## Coordinate rescaling for wires in an anisotropic dielectric

### Rescaling theorem

Consider straight wires whose cross-section lies in the $(x,z)$ plane, with $z$ vertical. The conductors are equipotentials. The medium between them is uniform, with relative permittivities $k_x$ and $k_z$ along its principal axes. Its potential obeys

$$k_x\,\partial_x^2\phi+k_z\,\partial_z^2\phi=0 .$$

Define $\lambda=\sqrt{k_x/k_z}$, $k_g=\sqrt{k_xk_z}$ and $z'=\lambda z$. Since $\partial_z=\lambda\,\partial_{z'}$ and $k_z\lambda^2=k_x$, the potential is harmonic in $(x,z')$. With $dz=dz'/\lambda$ and $k_x/\lambda=k_g$, the energy per length becomes

$$\frac{\varepsilon_0}{2}\int\left[k_x(\partial_x\phi)^2+k_z(\partial_z\phi)^2\right]dx\,dz=\frac{\varepsilon_0k_g}{2}\int|\nabla'\phi|^2\,dx\,dz' .$$

The conductor voltages are unchanged, so the capacitance per length equals that in an isotropic medium $k_g$ after all heights, both wire thicknesses and vertical positions, are multiplied by $\lambda$.

### Dimensional analysis

Take a line of width $w$ and zero thickness, midway between grounded planes a distance $b$ apart. Dimensional analysis, together with the proportionality of $C$ to a common factor in $k_x$ and $k_z$, gives $C=\varepsilon_0k_z\Phi(w/b,\,k_x/k_z)$. The rescaling merges the two arguments into one:

$$C=\varepsilon_0k_g\,F(q),\qquad q=\frac{w}{\lambda b}.$$

To find $F$, let $u=x+iz'$, with $z'=0$ on the line. The map $\zeta=\tanh(\pi u/\lambda b)$ takes the upper half of the gap to a half-plane. The line becomes $|\zeta|<\mu$ and the ground $|\zeta|>1$, where $\mu=\tanh(\pi q/2)$. No flux crosses the intervals between them, by symmetry. A Schwarz–Christoffel map then produces a rectangle with electrodes of half-width $K(\mu)$ at distance $K(\mu')$, where $\mu'=\sqrt{1-\mu^2}$ and $K$ is the complete elliptic integral of the first kind as a function of modulus. Adding both halves,

$$F(q)=4\,\frac{K(\mu)}{K(\mu')} .$$

### Narrow and wide lines

For a small modulus $\kappa$, the standard expansions of $K$ give

$$\frac{K(\sqrt{1-\kappa^2})}{K(\kappa)}=\frac{2}{\pi}\left[\ln\frac4\kappa-\frac{\kappa^2}{4}+O(\kappa^4)\right].$$

**Narrow, $q\to0$.** Set $\kappa=\mu$ and use $\mu=(\pi q/2)(1-\pi^2q^2/12+\dots)$. Combining the quadratic terms gives

$$F=\frac{2\pi}{\ln(8/\pi q)+\pi^2q^2/48+O(q^4)} .$$

**Wide, $q\to\infty$.** With $\xi=e^{-\pi q}$, Landen's transformation gives $K(\mu)/K(\mu')=(1/2)\,K(\sqrt{1-\xi^2})/K(\xi)$. Setting $\kappa=\xi$,

$$F=4q+\frac{8\ln2}{\pi}-\frac{e^{-2\pi q}}{\pi}+O(e^{-4\pi q}) .$$

The first two terms yield

$$C\simeq4\varepsilon_0\left[k_z\frac wb+\frac{2\ln2}{\pi}\sqrt{k_xk_z}\right].$$

The plate term contains $k_z$ alone, while the edge term contains the geometric mean.

### Regimes of the permittivities

At fixed geometry, $k_x\to0$ with fixed $k_z$, or $k_z\to\infty$ with fixed $k_x$, leads to the wide form. The opposite limits lead to the narrow form.

The sensitivity to each permittivity follows from $g=d\ln F/d\ln q$. Differentiating the elliptic integrals gives

$$g(q)=\frac{\pi^2}{4}\,\frac{q}{\mu K(\mu)K(\mu')},\qquad p_x=\frac{\partial\ln C}{\partial\ln k_x}=\frac{1-g}{2},\qquad \frac{\partial\ln C}{\partial\ln k_z}=\frac{1+g}{2}.$$

Because the energy is stationary in $\phi$ at fixed voltage, $p_x$ is also the share of the energy stored in the horizontal field. It tends to $1/2$ for narrow lines and to 0 for wide ones.

For weak anisotropy, expansion in $\ln\lambda$ at fixed $w/b$ gives

$$C=\varepsilon_0k_gF(w/b)\left[1-g(w/b)\ln\lambda+O(\ln^2\lambda)\right].$$

### Crossovers

Equating the plate and edge terms defines

$$q_*=\frac{2\ln2}{\pi},\qquad w_*=q_*\lambda b,\qquad k_{x*}=k_z\left(\frac{w}{q_*b}\right)^2,\qquad k_{z*}=k_x\left(\frac{q_*b}{w}\right)^2 .$$

The last two apply when one permittivity varies and the other is fixed.

The narrow and wide expansions, taken through their displayed corrections, are compared with the full $F(q)$ in the figure; since $F$ depends on $q$ alone, the curves hold for any permittivities and geometry. Around $q_*=$ 0.441 both lie close to the full result. Well above $q_*$ the narrow expansion falls below it, and well below $q_*$ the wide expansion stays above it.

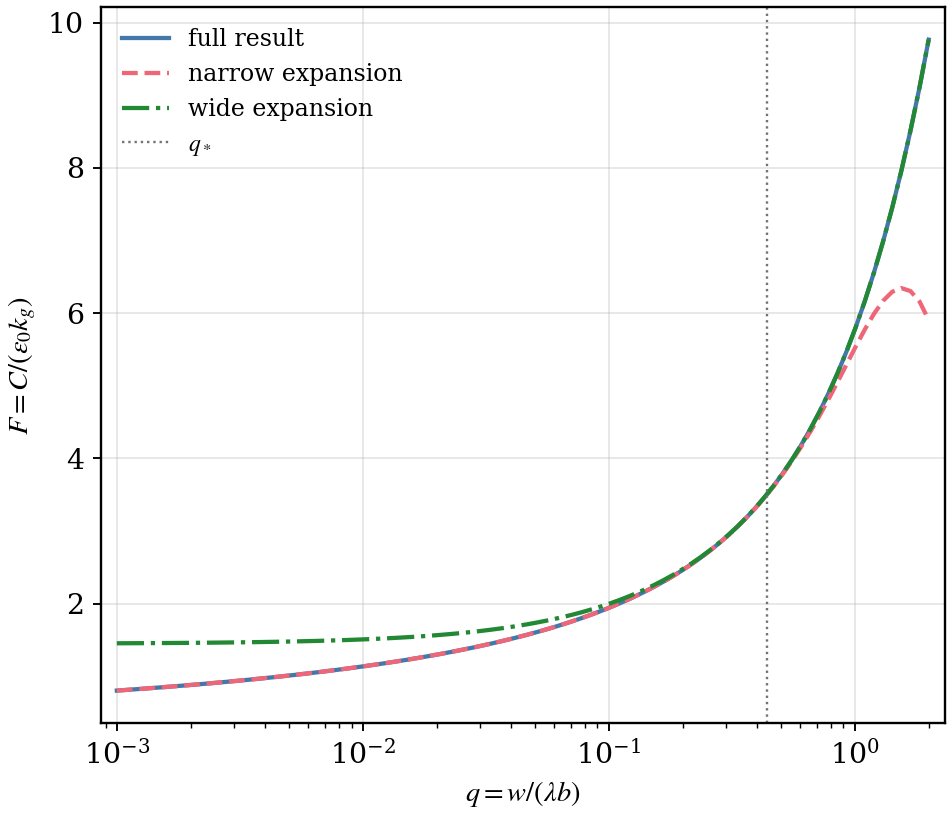

### Numbers for Cu lines in a model polyimide

The model film has assumed permittivities $k_x=$ 3.4 and $k_z=$ 2.9. The Cu lines are treated as equipotential strips of zero thickness, with $b=$ 4000 nm. Then $\lambda=$ 1.083, $k_g=$ 3.140 and $w_*=$ 1911 nm. The columns "narrow" and "wide" use the expansions above through their displayed corrections; capacitances are in pF/m.

| $w$ (nm) | $q$ | $C$ | narrow | wide | $p_x$ |
|---|---|---|---|---|---|
| 400 | 0.0924 | 52.6 | 52.6 | 54.4 | 0.350 |
| 2000 | 0.462 | 99.9 | 99.8 | 99.9 | 0.236 |
| 10000 | 2.31 | 306 | 146 | 306 | 0.0802 |

For the middle width, the crossovers are $k_{x*}=$ 3.72 at the stated $k_z$ and $k_{z*}=$ 2.65 at the stated $k_x$.

Using $k_g$ without rescaling the heights gives $\varepsilon_0k_gF(w/b)$. For the widest line, the correct capacitance is 6.50 % below that value; the first-order term $g(w/b)\ln\lambda$ gives 6.76 %.